# Step pairing during growth of Si₁₋ₓGeₓ on vicinal Si(001)

## Problem

A Si₁₋ₓGeₓ film with $x=$ 0.2 grows on Si(001) with a miscut of 2°. Its thickness increases at $G=$ 0.1 nm/s. Strain is neglected, and the film has an assumed cubic lattice parameter $a=$ 0.55 nm.

The surface is modelled as a train of straight, parallel steps under these premises:

- Every step is two atomic layers high, $h=a/2$. Terraces on either side of such a step are related by a lattice translation, so all steps can be treated as equivalent.
- Every deposited atom reaches one of the two steps that bound its terrace and stays there. There is no desorption and no nucleation on terraces.
- The adatom density is uniform on each terrace, and the change in the number of stored adatoms is left out of the atom balance.
- Hydrogen at a step blocks a fraction $\theta_L$ of the capture sites for atoms from the lower terrace and a fraction $\theta_U$ for atoms from the upper terrace. These fractions are constant in time and equal for Si and Ge.

Two hydrogen decorations are compared, both with assumed blocking fractions:

| Decoration | $\theta_L$ | $\theta_U$ |
|---|---|---|
| A | 0.2 | 0.5 |
| B | 0.5 | 0.2 |

At $t=0$ the steps are displaced from even spacing by $+\delta_0$ and $-\delta_0$ in alternation, with $\delta_0=$ 0.2 nm.

1. Find the terrace width, the atom flux and the mean step speed.
2. Find the fraction $p$ of a terrace's flux that goes to the step for which it is the lower terrace.
3. Derive the growth rate of a periodic perturbation, and decide which decoration keeps the train stable.
4. For decoration B, find the time and the film thickness at which neighbouring steps first touch. Find the displacement that remains in decoration A at that time.

## Solution

### 1. Geometry and flux

The miscut angle $\alpha$ fixes the mean terrace width:

$$w=\frac{h}{\tan\alpha}.$$

With $h=$ 0.275 nm this gives $w=$ 7.87 nm.

The diamond cubic cell holds eight atoms in the volume $a^3$. A slab of height $h=a/2$ therefore contains, per unit area,

$$N_0=\frac{8}{a^3}\,\frac a2=\frac{4}{a^2},$$

which is 13.2 nm⁻². Let $F$ be the number of Si and Ge atoms incorporated per unit area and time. Since $N_0$ atoms per area raise the film by $h$,

$$\frac{F}{N_0}=\frac{G}{h}.$$

The ratio $F/N_0$ is 0.364 s⁻¹, and $F=$ 4.81 nm⁻² s⁻¹. Of this flux, 3.85 nm⁻² s⁻¹ is Si and 0.962 nm⁻² s⁻¹ is Ge.

In an evenly spaced train each step collects the atoms of one terrace width. Its speed is $V=(F/N_0)w$, or 2.86 nm/s.

### 2. Division of the flux between steps

Let the surface descend towards $+x$, and number the steps so that $x_{n+1}>x_n$. Terrace $n$ has width $w_n=x_{n+1}-x_n$. It is the lower terrace of step $n$ and the upper terrace of step $n+1$.

For species $s$, with flux $F_s$, adatom density $c_s$ and capture coefficient $\kappa_s$ of an unblocked step, the atom balance per unit step length is

$$F_s w_n=\kappa_s c_s\left[(1-\theta_L)+(1-\theta_U)\right].$$

The first term in the bracket is capture by step $n$, and the second is capture by step $n+1$. The share of step $n$ is therefore

$$p=\frac{1-\theta_L}{2-\theta_L-\theta_U}.$$

Both $\kappa_s$ and $w_n$ cancel. Si and Ge thus have the same $p$, and every step takes up Ge in the proportion $x$, whatever the terrace widths are.

The values are $p_A=$ 0.615 and $p_B=$ 0.385. Exchanging the two blocking fractions gives $p_B=1-p_A$.

### 3. Linear stability

Step $n$ receives the fraction $p$ of the flux on its lower terrace and $1-p$ of the flux on its upper terrace. Dividing the arrivals per unit step length by $N_0$ gives its velocity:

$$\dot x_n=\frac{F}{N_0}\left[p\,(x_{n+1}-x_n)+(1-p)(x_n-x_{n-1})\right].$$

Write $x_n=nw+Vt+\varepsilon_n$. The uniform terms cancel, leaving

$$\dot\varepsilon_n=\frac{F}{N_0}\left[p\,(\varepsilon_{n+1}-\varepsilon_n)+(1-p)(\varepsilon_n-\varepsilon_{n-1})\right].$$

Insert $\varepsilon_n=\operatorname{Re}\left(\varepsilon\,e^{in\phi+\sigma t}\right)$, where $\phi$ is the phase advance per step and $-\pi<\phi\le\pi$. Then

$$\sigma=\frac{F}{N_0}\left[p\,(e^{i\phi}-1)+(1-p)(1-e^{-i\phi})\right].$$

Separating real and imaginary parts gives

$$\operatorname{Re}\sigma=-\frac{F}{N_0}(2p-1)(1-\cos\phi),\qquad
\operatorname{Im}\sigma=\frac{F}{N_0}\sin\phi.$$

The real part is the growth rate of the amplitude. The mode $\phi=0$ shifts all steps equally and leaves the terrace widths unchanged. For every other mode $1-\cos\phi>0$, so the sign of $2p-1$ decides:

- For $p>1/2$ every perturbation of the widths decays. **Decoration A keeps the train stable.**
- For $p=1/2$ the amplitudes stay constant.
- For $p<1/2$ every perturbation of the widths grows. **Decoration B makes the train unstable.**

The terrace widths show this sign directly when the steps are displaced from even spacing by equal distances, forwards and backwards in alternation. The lower terrace of a step displaced backwards is then wider than $w$, and its upper terrace is narrower than $w$ by the same amount. If $p>1/2$, the wide lower terrace has the greater weight, so the step moves faster than the mean and returns towards even spacing. If $p<1/2$, it moves more slowly than the mean and falls further back.

For $p<1/2$ the growth rate is largest where $\cos\phi=-1$, at $\phi=\pi$. Neighbouring steps then move in opposite directions relative to the mean motion, and the train forms pairs. The rate is

$$\sigma_\pi=2(1-2p)\frac{F}{N_0}.$$

For decoration B it is 0.168 s⁻¹, so the amplitude grows by a factor $e$ in 5.96 s. For decoration A it is −0.168 s⁻¹. At $\phi=\pi$ the imaginary part vanishes, so the amplitude changes without oscillation.

The phase advance $\phi$ runs from 0 to $\pi$ in the plot of the growth rate $\operatorname{Re}\sigma$ for both decorations, with $F/N_0$ fixed at 0.364 s⁻¹. The curves leave zero together and separate as mirror images, B into growth and A into decay. They are farthest apart at $\phi=\pi$, the pairing mode.

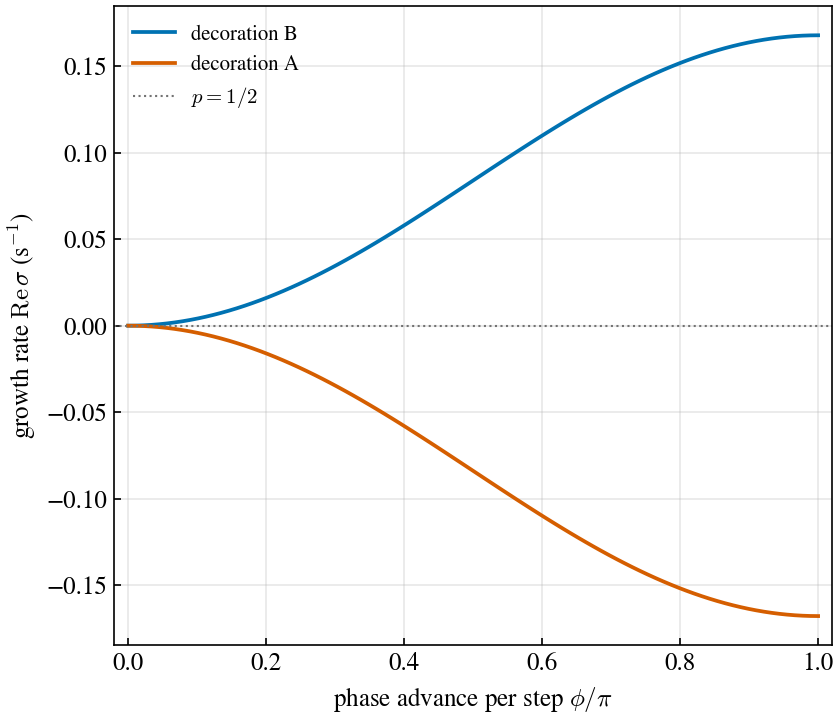

### 4. Time and thickness to first contact

The initial displacement is the mode $\phi=\pi$, with $\varepsilon_n=(-1)^n\delta$ and $\delta(0)=\delta_0$. The terrace widths are

$$w_n=w-2(-1)^n\delta .$$

The equations of motion are linear in the widths and $p$ does not depend on them. Within the model, $\delta=\delta_0e^{\sigma_\pi t}$ therefore holds until the narrow terraces close at $\delta=w/2$. For decoration B this happens at

$$t_c=\frac{1}{\sigma_\pi}\ln\frac{w}{2\delta_0},$$

which is 17.8 s. The film thickness deposited by then is

$$H_c=G\,t_c=\frac{h}{2(1-2p_B)}\ln\frac{w}{2\delta_0},$$

or 1.78 nm. The growth rate $G$ has cancelled: at fixed $p_B$, faster deposition shortens the time to contact but leaves the thickness unchanged.

In decoration A the rate has the same magnitude and the opposite sign, because $p_A=1-p_B$. At the time $t_c$ its displacement has fallen to

$$\delta_A(t_c)=\delta_0e^{-\sigma_{\pi,B}t_c}=\frac{2\delta_0^2}{w},$$

which is 0.0102 nm.

## Results

| Quantity | Decoration A | Decoration B |
|---|---|---|
| Fraction $p$ from the lower terrace | 0.615 | 0.385 |
| Rate at $\phi=\pi$ (s⁻¹) | −0.168 | 0.168 |
| Displacement at $t_c$ (nm) | 0.0102 | 3.94 |
| State of the train | stable | steps touch in pairs |

The times, thicknesses and displacements belong to the model with the assumed lattice parameter and blocking fractions.